## Møller–Plesset energies through fourth order for a two-orbital bond

### Model, partition and result

Two electrons move in the space spanned by two real, normalised, equivalent functions $\chi_A$ and $\chi_B$ with overlap $S$, where $|S|<1$. In minimal-basis H$_2$ these are the two $1s$ functions. In a two-orbital model of a $\pi$ bond they are the carbon $p$ functions of ethylene or, as in the example below, the dangling bonds of a symmetric silicon surface dimer. The nuclei are fixed, any other electrons are frozen into the one-electron operator $h$, and the constant energy of nuclei and cores is omitted. The Hamiltonian

$$H=h(1)+h(2)+v(r_{12}),$$

in which $v$ is the electron repulsion, is spin-free and is taken to be invariant under a symmetry operation that exchanges $\chi_A$ and $\chi_B$. The orthonormal orbitals

$$\phi_1=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad \phi_2=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}}$$

are respectively even and odd under this operation. We write $h_{ij}=\langle\phi_i|h|\phi_j\rangle$ and use chemists' notation for the two-electron integrals,

$$(ij|kl)=\iint\phi_i(\mathbf r_1)\phi_j(\mathbf r_1)\,v(r_{12})\,\phi_k(\mathbf r_2)\phi_l(\mathbf r_2)\,d^3r_1\,d^3r_2 ,$$

with $J_{ij}=(ii|jj)$ and $K=K_{12}=(12|12)$. An integral in which $\phi_2$ occurs an odd number of times changes sign under the symmetry operation and therefore vanishes.

The reference determinant $|0\rangle=|\phi_1\bar\phi_1|$ has both electrons in $\phi_1$; the bar marks spin down. Its Fock operator has the elements $f_{ij}=h_{ij}+2(ij|11)-(i1|1j)$. Since $f_{12}=0$ by symmetry, $\phi_1$ and $\phi_2$ are canonical restricted Hartree–Fock orbitals, with energies

$$\varepsilon_1=h_{11}+J_{11},\qquad \varepsilon_2=h_{22}+2J_{12}-K. \tag{1}$$

The Møller–Plesset partition is

$$H(\lambda)=H_0+\lambda V,\qquad H_0=f(1)+f(2),\qquad V=H-H_0,$$

with the orbitals and $f$ held fixed as $\lambda$ varies. The model Hamiltonian is recovered at $\lambda=1$.

Two electrons in four spin orbitals give six determinants. The four with one electron in each spatial orbital are odd, while $|0\rangle$ and the double excitation $|D\rangle=|\phi_2\bar\phi_2|$ are even. Both $H_0$ and $V$ commute with the symmetry operation, so neither connects the two sets. Each even determinant is a product $\phi_i(\mathbf r_1)\phi_i(\mathbf r_2)$ times the same singlet spin function, and the spatial integrations give

$$H_{00}=2h_{11}+J_{11}=E_{\mathrm{HF}},\qquad H_{DD}=2h_{22}+J_{22},\qquad H_{0D}=K.$$

In this basis $H_0$ is diagonal, with elements $2\varepsilon_1$ and $2\varepsilon_2$. Subtracting them and using (1) leaves

$$V_{00}=-J_{11},\qquad V_{DD}=J_{22}-2(2J_{12}-K),\qquad V_{0D}=K. \tag{2}$$

We define the orbital gap and the difference of the diagonal elements of the perturbation,

$$g=\varepsilon_2-\varepsilon_1,\qquad w=V_{DD}-V_{00}=J_{11}+J_{22}-2(2J_{12}-K), \tag{3}$$

and assume $g>0$ and $K>0$.

Let $E(\lambda)=\sum_n\lambda^nE^{(n)}$ be the eigenvalue that starts from $E^{(0)}=2\varepsilon_1$. The MP$n$ energy is the sum of the coefficients through order $n$. We shall prove that $E^{(0)}+E^{(1)}=E_{\mathrm{HF}}$ and that

$$\boxed{E^{(2)}=-\frac{K^2}{2g},\qquad E^{(3)}=\frac{K^2w}{4g^2},\qquad E^{(4)}=\frac{K^2(K^2-w^2)}{8g^3}.} \tag{4}$$

The first derivation builds the wavefunction order by order. The second finds the eigenvalue at finite $\lambda$ and expands it. Both start from (2) and (3), and neither uses a result of the other.

### First derivation: the Rayleigh–Schrödinger recursion

Write the eigenvector as $\Psi(\lambda)=\sum_n\lambda^n\Psi^{(n)}$ with $\Psi^{(0)}=|0\rangle$. Its scale is fixed by intermediate normalisation, $\langle0|\Psi(\lambda)\rangle=1$, so that $\langle0|\Psi^{(n)}\rangle=0$ for $n\ge1$. Inserting both series in $H(\lambda)\Psi=E\Psi$ and collecting the terms in $\lambda^n$ gives

$$\left(H_0-E^{(0)}\right)\Psi^{(n)}=-V\Psi^{(n-1)}+\sum_{k=1}^{n}E^{(k)}\Psi^{(n-k)},\qquad n\ge1. \tag{5}$$

Suppose that all corrections below order $n$ are even. The right side of (5) is then even. On an odd determinant $H_0-E^{(0)}$ acts as multiplication by $g\neq0$, so the odd part of $\Psi^{(n)}$ must vanish. By induction the single excitations are absent at every order, and

$$\Psi^{(n)}=c_n|D\rangle,\qquad n\ge1.$$

Projecting (5) on $\langle0|$ removes the left side and all terms of the sum except that with $k=n$. Hence $E^{(n)}=\langle0|V|\Psi^{(n-1)}\rangle$, or

$$E^{(1)}=-J_{11},\qquad E^{(n)}=Kc_{n-1}\quad(n\ge2). \tag{6}$$

With (1), the first two orders add up to $2\varepsilon_1-J_{11}=2h_{11}+J_{11}=E_{\mathrm{HF}}$.

Projecting (5) on $\langle D|$ turns the left side into $2g\,c_n$. The term with $k=n$ now drops out, because $\langle D|0\rangle=0$. For $n=1$ the right side is $-K$. For $n\ge2$ the term with $k=1$ combines with the term in $V$ to give $-(V_{DD}-V_{00})c_{n-1}=-wc_{n-1}$. The amplitudes therefore obey

$$2g\,c_1=-K,\qquad 2g\,c_n=-w\,c_{n-1}+\sum_{k=2}^{n-1}E^{(k)}c_{n-k}\quad(n\ge2), \tag{7}$$

where the sum is empty for $n=2$. Equations (6) and (7) can be solved in alternation.

**Second order.** The first of equations (7) gives the amplitude, and (6) gives the energy:

$$c_1=-\frac{K}{2g},\qquad E^{(2)}=Kc_1=-\frac{K^2}{2g}.$$

The denominator is $2g$ because two electrons are promoted across the orbital gap. Since $g>0$, this correction is negative.

**Third order.** For $n=2$, equation (7) reads $2g\,c_2=-wc_1$, so that

$$c_2=\frac{Kw}{4g^2},\qquad E^{(3)}=Kc_2=\frac{K^2w}{4g^2}.$$

This correction has the sign of $w$.

**Fourth order.** For $n=3$ the sum in (7) contributes its first term:

$$2g\,c_3=-wc_2+E^{(2)}c_1=-\frac{Kw^2}{4g^2}+\frac{K^3}{4g^2}.$$

It follows that

$$c_3=\frac{K(K^2-w^2)}{8g^3},\qquad E^{(4)}=Kc_3=-\frac{K^2w^2}{8g^3}+\frac{K^4}{8g^3},$$

which completes the proof of (4).

The two parts of $E^{(4)}$ have different origins. The first comes from exciting to $|D\rangle$, acting twice with the diagonal element $w$, and returning to $|0\rangle$. The second comes from feeding the second-order energy back into the amplitude equation. It is the renormalisation term,

$$-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle=\frac{K^2}{2g}\cdot\frac{K^2}{4g^2}=\frac{K^4}{8g^3}.$$

The whole fourth-order correction is negative for $|w|>K$ and positive for $|w|<K$.

### Second derivation: the secular equation and its expansion

Full configuration interaction in the even sector is a two-by-two eigenvalue problem. By (2) and (3),

$$H(\lambda)=(2\varepsilon_1-\lambda J_{11})\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}0&\lambda K\\ \lambda K&2\Delta_\lambda\end{pmatrix},\qquad \Delta_\lambda=g+\frac{\lambda w}{2}.$$

Put $E(\lambda)=2\varepsilon_1-\lambda J_{11}+\eta(\lambda)$. The first two terms equal $E_{\mathrm{HF}}$ at $\lambda=1$, so $\eta(1)$ is the correlation energy. The secular determinant of the second matrix vanishes when

$$\eta^2-2\Delta_\lambda\eta-\lambda^2K^2=0.$$

At $\lambda=0$ the roots are $0$ and $2g$. Because $g>0$, the root that starts from zero is

$$\eta(\lambda)=\Delta_\lambda-\sqrt{\Delta_\lambda^2+\lambda^2K^2}, \tag{8}$$

with the square root positive on the real axis. The radicand equals $g^2$ at $\lambda=0$ and is at least $\lambda^2K^2$ at any other real $\lambda$. The two roots therefore do not meet between $\lambda=0$ and $\lambda=1$, and the reference evolves into the lower even state, whose correlation energy is

$$E_{\mathrm{corr}}=\Delta-\sqrt{\Delta^2+K^2},\qquad \Delta=g+\frac w2. \tag{9}$$

**Expansion through fourth order.** For sufficiently small real $\lambda$ we have $\Delta_\lambda>|\lambda|K$. We may then take $\Delta_\lambda$ out of the root in (8) and apply the binomial series $\sqrt{1+y}=1+y/2-y^2/8+O(y^3)$ with $y=\lambda^2K^2/\Delta_\lambda^2$:

$$\eta(\lambda)=-\frac{\lambda^2K^2}{2\Delta_\lambda}+\frac{\lambda^4K^4}{8\Delta_\lambda^3}+O(\lambda^6).$$

The denominators still depend on $\lambda$. The first term needs the geometric series

$$\frac1{\Delta_\lambda}=\frac1g\left[1-\frac{\lambda w}{2g}+\frac{\lambda^2w^2}{4g^2}+O(\lambda^3)\right],$$

while in the second term replacing $\Delta_\lambda$ by $g$ makes an error of order $\lambda^5$. Collecting powers gives

$$\eta(\lambda)=-\frac{K^2}{2g}\,\lambda^2+\frac{K^2w}{4g^2}\,\lambda^3+\frac{K^4-K^2w^2}{8g^3}\,\lambda^4+O(\lambda^5).$$

There is no constant or linear term, so $E^{(0)}+E^{(1)}=E_{\mathrm{HF}}$, and the three coefficients are those of (4).

**All orders.** Introduce

$$\rho=\sqrt{K^2+\frac{w^2}{4}},\qquad x=-\frac{w}{2\rho},\qquad z=\frac{\lambda\rho}{g}.$$

The radicand in (8) is $g^2+gw\lambda+\rho^2\lambda^2$, so that

$$\eta=g+\frac{\lambda w}{2}-gQ,\qquad Q=\sqrt{1-2xz+z^2}.$$

The generating function of the Legendre polynomials is $1/Q=\sum_nP_n(x)z^n$. If $Q=\sum_nq_nz^n$, the identity $dQ/dz=(z-x)/Q$ gives $nq_n=P_{n-2}-xP_{n-1}$ for $n\ge2$. Bonnet's recurrence, $(2n-1)xP_{n-1}=nP_n+(n-1)P_{n-2}$, reduces this to $q_n=(P_{n-2}-P_n)/(2n-1)$. Therefore

$$E^{(n)}=\frac{\rho^n}{g^{n-1}}\,\frac{P_n(x)-P_{n-2}(x)}{2n-1},\qquad n\ge2. \tag{10}$$

For $n=4$, for instance, $P_4-P_2=\tfrac{7}{8}(x^2-1)(5x^2-1)$. Together with $\rho^2(x^2-1)=-K^2$ and $\rho^2(5x^2-1)=w^2-K^2$, this reproduces the last member of (4).

**Convergence.** In the complex $\lambda$ plane the radicand vanishes where $\Delta_\lambda=\mp i\lambda K$, that is, at

$$\lambda_\pm=-\frac{g}{w/2\pm iK}.$$

For $K>0$ these zeros are distinct and simple, so they are branch points of $\eta$. The function is analytic in the disc about the origin that reaches to them, and the radius of convergence is

$$\lambda_c=|\lambda_\pm|=\frac{g}{\sqrt{K^2+w^2/4}}. \tag{11}$$

The Møller–Plesset series converges to (9) if $\lambda_c>1$ and diverges if $\lambda_c<1$.

### Example: the π bond of a model silicon dimer

Let $\chi_A$ and $\chi_B$ be the two dangling bonds of a surface dimer that is assumed to be symmetric. We adopt zero differential overlap: $S=0$, and every two-electron integral containing the product $\chi_A\chi_B$ for one electron is set to zero. The remaining parameters are the hopping energy $t=-\langle\chi_A|h|\chi_B\rangle$, the on-site repulsion $U=(AA|AA)$ and the intersite repulsion $\gamma=(AA|BB)$, with $t>0$ and $U>\gamma>0$.

Inside the two-electron integrals, $\phi_1^2$ and $\phi_2^2$ both reduce to $(\chi_A^2+\chi_B^2)/2$, and $\phi_1\phi_2$ reduces to $(\chi_A^2-\chi_B^2)/2$. Thus

$$J_{11}=J_{22}=J_{12}=\frac{U+\gamma}{2},\qquad K=\frac{U-\gamma}{2},\qquad h_{22}-h_{11}=2t.$$

Equations (1), (3) and (9) then give

$$g=2t+\gamma,\qquad w=-2\gamma,\qquad \Delta=2t.$$

The zeroth-order separation $2g$ exceeds the separation $H_{DD}-H_{00}=4t$ by $2\gamma$. Correspondingly $w$ is negative, and the third order lowers the energy further. By (11) the series converges for $t>t_c$ and diverges for $t<t_c$, where

$$t_c=\tfrac{1}{2}\left(\sqrt{\gamma^2+K^2}-\gamma\right).$$

Take the assumed values $U$ = 3 eV and $\gamma$ = 1.5 eV, which give $K$ = 0.750 eV, $w$ = −3 eV and $t_c$ = 0.0885 eV. For the hopping we assume 0.5 eV for an intact bond and 0.05 eV for a weakened one. The table lists the results of this model, from (4), (9) and (11).

| Quantity | Intact bond | Weakened bond |
|---|---|---|
| $g$ (eV) | 2.50 | 1.60 |
| $\Delta$ (eV) | 1 | 0.100 |
| $E^{(2)}$ (eV) | -0.1125 | -0.1758 |
| $E^{(3)}$ (eV) | -0.0675 | -0.1648 |
| $E^{(4)}$ (eV) | -0.0380 | -0.1448 |
| $E^{(2)}+E^{(3)}+E^{(4)}$ (eV) | -0.2180 | -0.4854 |
| $E_{\mathrm{corr}}$ (eV) | -0.2500 | -0.6566 |
| $\lambda_c$ | 1.49 | 0.954 |

For the intact bond, MP2, MP3 and MP4 recover 45.0%, 72.0% and 87.2% of the model's correlation energy, and the series converges. For the weakened bond the three corrections also decrease in magnitude, yet $\lambda_c<1$ and the series diverges. A decrease of the terms through fourth order therefore does not establish convergence.

Summing the corrections (4) order by order gives the MP2, MP3 and MP4 correlation energies, which are plotted with the full result (9) against the hopping $t$ at $U$ = 3 eV and $\gamma$ = 1.5 eV. Throughout the range shown each order comes closer to $E_{\mathrm{corr}}$ from above, but the remaining error grows as the bond weakens. All three approximations pass smoothly through $t_c$ = 0.0885 eV and give no sign that the series diverges below it.

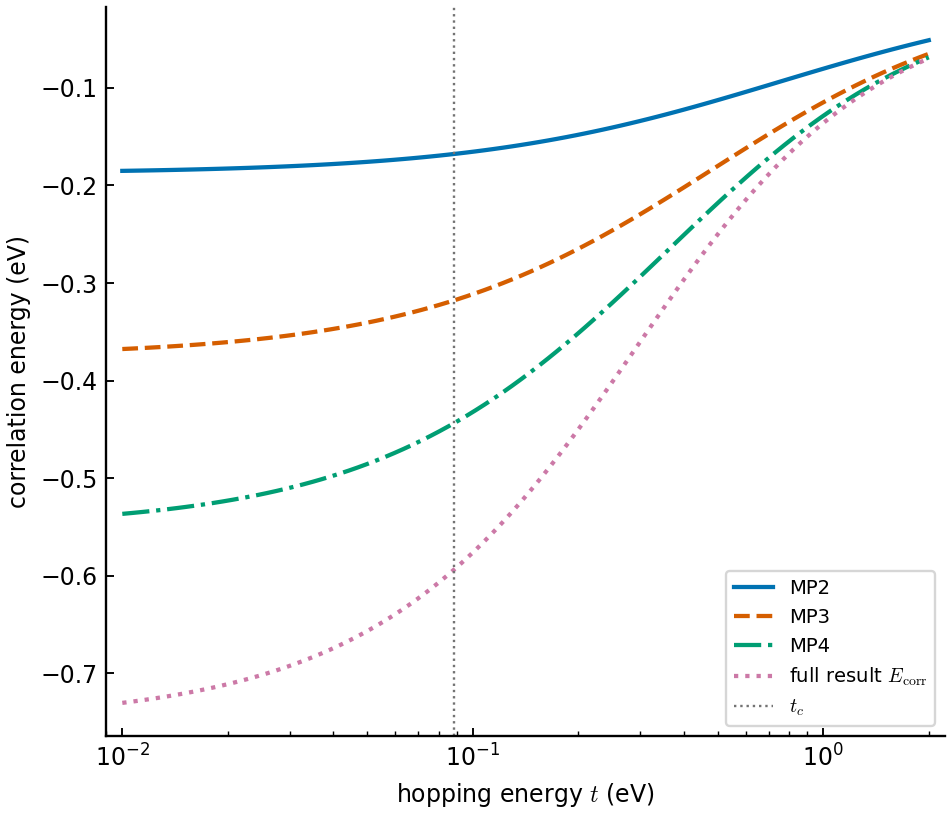

### What each route assumes

**Shared premises.** Both routes use two electrons, two equivalent real basis functions, fixed nuclei and a spin-free Hamiltonian with the exchange symmetry of the two sites. That symmetry fixes the orbitals and removes the single excitations. Triple and quadruple excitations cannot be formed from two electrons, so the problem closes on $|0\rangle$ and $|D\rangle$. The energy (9) is the correlation energy within this orbital space.

Both routes also take $H_0$ to be the sum of the Fock operators. The energy (9) depends on $g$ and $w$ through the single combination $\Delta$, but the coefficients (4) depend on them separately. For $\Delta>0$, moving the term $w|D\rangle\langle D|$ from $V$ into $H_0$ leaves $H$ unchanged and amounts to replacing $g$ by $\Delta$ and $w$ by zero. The three corrections become $-K^2/(2\Delta)$, $0$ and $K^4/(8\Delta^3)$. The individual orders thus belong to the chosen partition.

**The recursion.** The first route assumes that the eigenvalue and the eigenvector have power series in $\lambda$, and that the eigenvector overlaps the reference so that intermediate normalisation is possible. It requires $g\neq0$, since each step divides by $2g$. The sign of $g$ enters the interpretation of the terms but not their algebra. Equation (5) makes no use of the dimension of the space; the two-state structure enters when each correction is reduced to one number $c_n$. The steps treat the series formally and do not determine whether it converges at $\lambda=1$.

**The secular equation.** The second route uses the two-state structure from the outset, because it needs a characteristic polynomial that can be solved in closed form. It uses $g>0$ to select the root that starts from the reference, and $K>0$ to keep the roots apart on the real axis and to identify the branch points. It needs no normalisation of the eigenvector and does not presuppose a power series: analyticity for $|\lambda|<\lambda_c$ follows from (8).

This analyticity supplies what the first route assumed. The first row of the eigenvalue equation gives the eigenvector as

$$\Psi(\lambda)=|0\rangle+\frac{\eta(\lambda)}{\lambda K}\,|D\rangle ,$$

which is intermediately normalised and is analytic in the same disc, since $\eta$ vanishes as $\lambda^2$. Taylor coefficients are unique, so the recursion (6), (7) and the closed form (10) agree at every order. The coefficients (4) hold for any $g>0$. Identifying the sum of the whole series with $E_{\mathrm{corr}}$ takes a further premise, for which $g^2>K^2+w^2/4$ is sufficient.